# Reading entropy from a polarization path

An antiferroelectric has two sublattices with opposite polarizations, $P_a$ and $P_b$. Plot one against the other, and each equilibrium state becomes a point. A rising electric field $E$ then traces a path, with the field marked along it instead of on an axis. This path comes from Kittel's mean-field model at a constant 495 K, 5 K below the transition. Its parameters are only roughly scaled to lead zirconate, and the transition is made continuous by choice.

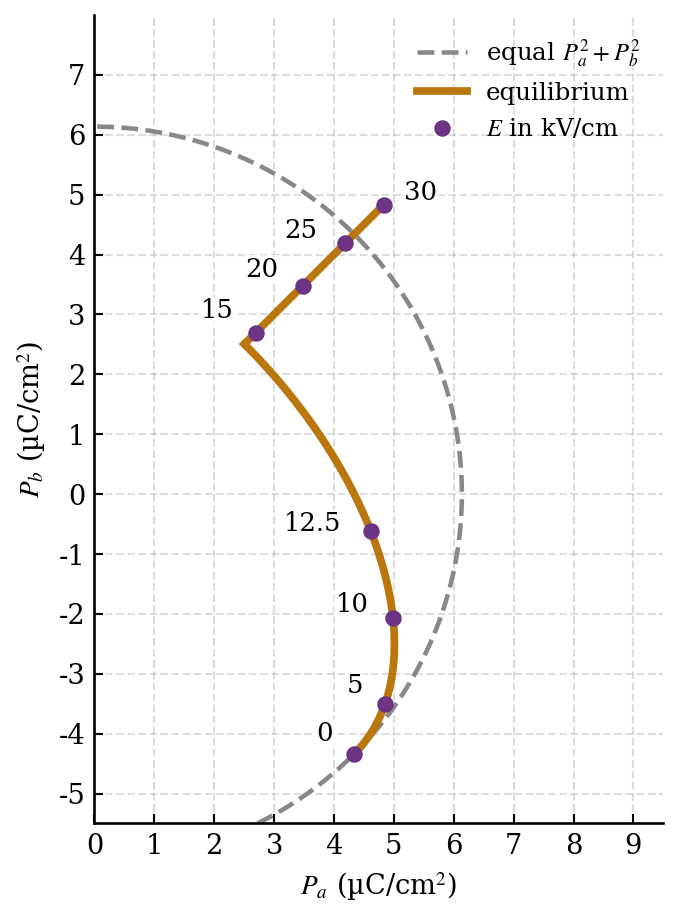

**1. Turn distance into entropy.** In this model, the free energy contains $P_a^2+P_b^2$ with a coefficient that rises by $\lambda=7.53\times10^5$ J m/(C² K) per kelvin. Since entropy is minus the temperature derivative of the free energy, the dipoles contribute

$$S_\text{dip}=-\lambda\,(P_a^2+P_b^2).$$

The squared distance from the origin therefore measures the entropy removed by order. The dashed circle joins all states with the zero-field entropy; inside it, the entropy is higher.

**2. Look at the start.** The path leaves the 0 marker along the circle's tangent. The entropy change therefore has no term linear in $E$ and begins with $E^2$.

**3. Estimate the largest rise.** Find the point of the path nearest the origin, the sharp corner. Read its coordinates and add their squares. You should get about a third of the circle's value, $6.1^2\approx37$ (µC/cm²)². The difference is about 25 (µC/cm²)², or $25\times10^{-4}$ C²/m⁴, so

$$\Delta S\approx7.53\times10^5\times25\times10^{-4}\approx1.9\times10^3\ \text{J/(m³ K)}.$$

**4. Find the field that cancels it.** Beyond the corner the sublattices are parallel and grow together. Follow the straight section to the dashed circle and interpolate between the neighbouring markers. At that field, the entropy is back at its starting value, although one sublattice has reversed.

Your interpolated field also has a thermal meaning: applied slowly to an isolated crystal starting at 495 K, weaker fields leave it cooler and stronger ones leave it warmer.